# Pressure saving from a manifold microchannel layout

A manifold that feeds and drains a microchannel at several points along its length shortens each flow path and divides the flow among the paths. For $N$ inlet slots and $2N$ equal paths, the channel pressure drop at fixed total flow is smaller than that of end-to-end flow by the factor $4N^2$. The derivation first obtains the resistance of a rectangular channel and then applies it to both layouts.

## Premises and conventions

A chip carries $m$ identical, straight, parallel channels with rigid walls. Each has width $w$, depth $H$ and length $L$. The coordinate $x$ runs along a channel, $0<y<w$ across its width, and $-H/2<z<H/2$ across its depth. The total volume flow rate is $Q$, and each channel receives $q=Q/m$.

1. The liquid is incompressible and Newtonian, with constant viscosity $\mu$. The flow is steady and laminar, and it satisfies no slip at the walls.
2. The flow is fully developed in every path: the velocity points along $x$ and has the same profile at every $x$ in the path. Gravity is absorbed into the pressure $p$.
3. Header, turning and entrance losses are zero. All inlet slots therefore have one pressure $p_\mathrm{in}$, and all outlet slots have one pressure $p_\mathrm{out}$.
4. The extent of a slot along $x$ is neglected, so that the paths together fill the length $L$.

**End-to-end layout.** Liquid enters at $x=0$ and leaves at $x=L$.

**Manifold layout.** Inlets and outlets alternate at the spacing
$$\ell=\frac{L}{2N}.$$
The $N$ inlets lie at $x=\ell,3\ell,\dots,(2N-1)\ell$, and the $N+1$ outlets lie at $x=0,2\ell,\dots,2N\ell$. Each of the two end outlets drains one path, and each of the $N-1$ inner outlets drains two. The outlets thus serve $2+2(N-1)=2N$ paths, as do the $N$ inlets with two paths each. Counted by the paths they serve, the two end outlets make one full outlet, which gives $N$ inlet-outlet pairs.

## Step 1: resistance of a rectangular channel

Let $u(y,z)$ be the velocity along $x$ in a path with flow towards positive $x$. By premise 2 the inertial terms of the Navier–Stokes equation vanish, and its $y$ and $z$ components make $p$ a function of $x$ alone. The $x$ component is
$$\mu\left(\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}\right)=\frac{dp}{dx}.$$
The left side depends on $y$ and $z$, the right side on $x$. Both are therefore constant, and we write $dp/dx=-G$.

Define the sine coefficients
$$u_n(z)=\frac{2}{w}\int_0^w u(y,z)\sin\frac{n\pi y}{w}\,dy,\qquad k_n=\frac{n\pi}{w}.$$
Multiply the momentum equation by $(2/w)\sin(k_ny)$ and integrate over $y$. Two integrations by parts turn the first term into $-\mu k_n^2u_n$, because $u$ and the sine both vanish at the side walls. The constant source has the coefficient
$$\frac{2}{w}\int_0^w\sin\frac{n\pi y}{w}\,dy=\frac{2[1-(-1)^n]}{n\pi},$$
which is $4/(n\pi)$ for odd $n$ and zero for even $n$. For odd $n$,
$$u_n''-k_n^2u_n=-\frac{4G}{\mu n\pi},\qquad u_n(\pm H/2)=0,$$
with the solution
$$u_n(z)=\frac{4G}{\mu n\pi k_n^2}\left[1-\frac{\cosh k_nz}{\cosh(k_nH/2)}\right].$$
For even $n$ the equation is homogeneous, and the boundary conditions give $u_n=0$.

The flow rate is the integral of $u$ over the cross-section. For odd $n$,
$$\int_0^w\sin(k_ny)\,dy=\frac{2w}{n\pi},$$
$$\int_{-H/2}^{H/2}\left[1-\frac{\cosh k_nz}{\cosh(k_nH/2)}\right]dz=H-\frac{2w}{n\pi}\tanh\frac{n\pi H}{2w}.$$
The velocity series converges absolutely and uniformly, since its terms are bounded by a constant times $n^{-3}$. It may therefore be integrated term by term:
$$q=\frac{8Gw^3}{\mu\pi^4}\sum_{n\ \mathrm{odd}}\frac{1}{n^4}\left[H-\frac{2w}{n\pi}\tanh\frac{n\pi H}{2w}\right].$$
Here and below, the sums run over positive odd $n$. With $\sum_{n\ \mathrm{odd}}n^{-4}=\frac{1}{6}\left(\frac{\pi}{2}\right)^4$ this becomes
$$q=\frac{w^3H\Phi}{12\mu}\,G,\qquad
\Phi=1-\frac{12\,w}{\pi H}\left(\frac{2}{\pi}\right)^4\sum_{n\ \mathrm{odd}}\frac{1}{n^5}\tanh\frac{n\pi H}{2w}.$$
The pressure gradient is thus proportional to the flow rate:
$$G=rq,\qquad r=\frac{12\mu}{w^3H\Phi}.$$
The resistance per length $r$ depends on the viscosity and the cross-section. It does not depend on the flow rate or on the path length.

## Step 2: end-to-end flow

The whole channel flow $q$ travels the whole length $L$. Integrating the constant gradient gives
$$\Delta P_\mathrm{e}=rLq=\frac{rLQ}{m}.$$

## Step 3: manifold flow

Every path joins an inlet at $p_\mathrm{in}$ to an outlet at $p_\mathrm{out}$ over the length $\ell$. Let $\Delta P_\mathrm{M}=p_\mathrm{in}-p_\mathrm{out}$. The flow directions alternate from path to path, but the magnitude of the flow is the same in each:
$$q_\mathrm{s}=\frac{\Delta P_\mathrm{M}}{r\ell}.$$
Each inlet supplies two paths, so conservation of volume requires
$$q=2Nq_\mathrm{s},\qquad q_\mathrm{s}=\frac{q}{2N}.$$
The pressure drop is therefore
$$\Delta P_\mathrm{M}=r\ell q_\mathrm{s}
=r\,\frac{L}{2N}\,\frac{q}{2N}
=\frac{rLq}{4N^2}.$$
Division by the end-to-end result removes $r$, $L$ and $q$:
$$\boxed{\frac{\Delta P_\mathrm{e}}{\Delta P_\mathrm{M}}=4N^2}$$
One factor $2N$ comes from the shorter path, the other from the smaller flow in each path.

## Consequences

**Pumping power.** The hydraulic power spent in the channels is $Q\,\Delta P$. At fixed $Q$ it also falls by the factor $4N^2$.

**Residence time.** The volume of a path divided by its flow rate is
$$\frac{wH\ell}{q_\mathrm{s}}=\frac{wHL/(2N)}{q/(2N)}=\frac{wHL}{q}.$$
The mean residence time is the same in both layouts.

**A common manifold loss.** Now relax premise 3 for the manifold layout, and let every path share an additional pressure drop $\Delta P_\mathrm{h}$ in series. The total drop is $\Delta P_\mathrm{e}/(4N^2)+\Delta P_\mathrm{h}$, and the saving becomes
$$\frac{\Delta P_\mathrm{e}}{\Delta P_\mathrm{e}/(4N^2)+\Delta P_\mathrm{h}}
=\frac{4N^2}{1+4N^2\,\Delta P_\mathrm{h}/\Delta P_\mathrm{e}}.$$
The factor $4N^2$ thus requires $\Delta P_\mathrm{h}\ll\Delta P_\mathrm{e}/(4N^2)$. This condition is stricter than $\Delta P_\mathrm{h}\ll\Delta P_\mathrm{e}$. An additional drop equal to the channel drop $\Delta P_\mathrm{M}$ halves the saving.

The saving stays close to $4N^2$ while the common loss is small, and it starts to fall at a smaller loss when $N$ is larger. At large loss the curves draw together, so that more inlet slots bring little further saving. Plotted is the saving from the last formula against $\Delta P_\mathrm{h}/\Delta P_\mathrm{e}$, with $N$ held at 1, 2 and 5.

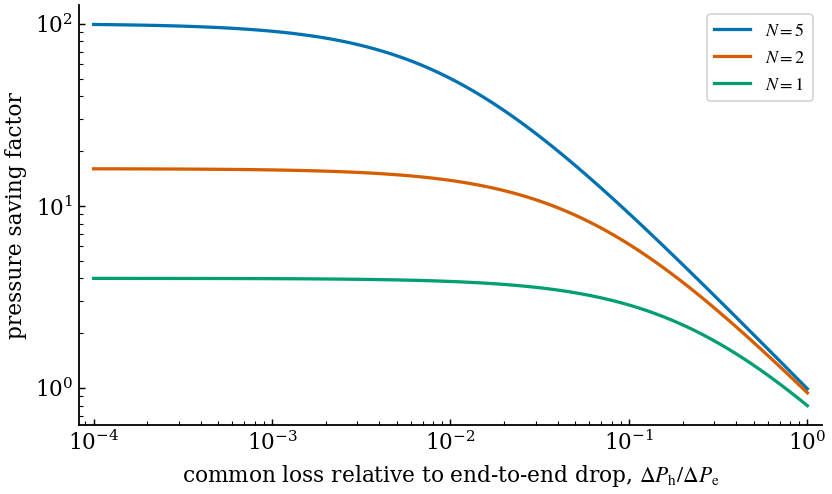

## Numerical illustration

Consider 100 silicon channels of width $w=$ 50 µm, depth $H=$ 200 µm and length $L=$ 10 mm. The total water flow is $Q=$ 2 cm³/s. Water is represented by a model liquid with an assumed viscosity of 0.001 Pa s, and the four premises are taken to hold. The manifold has five inlet slots and six outlet slots, so $N=$ 5. It forms ten paths per channel, each of length $\ell=$ 1 mm.

The sum in $\Phi$ is taken over its first $\kappa$ terms, $n=1,3,\dots,2\kappa-1$, with $\kappa=$ 20. Since $0<\tanh<1$ for positive arguments, the omitted part of the sum is positive and smaller than
$$\int_\kappa^\infty\frac{dk}{(2k-1)^5}=\frac{1}{8(2\kappa-1)^4}.$$
The truncation therefore changes $\Phi$ by less than 8.5 × 10⁻⁹. The result is $\Phi=$ 0.8424.

| Quantity | End-to-end | Manifold |
|---|---:|---:|
| Path length (mm) | 10 | 1 |
| Mean velocity (m/s) | 2 | 0.200 |
| Channel pressure drop (kPa) | 114 | 1.14 |
| Hydraulic power in the channels (mW) | 228 | 2.28 |

The pressure ratio is $4N^2=$ 100. The absolute pressures and powers belong to the model liquid with the assumed viscosity. The ratio does not depend on that viscosity, because $r$ cancels between the two layouts.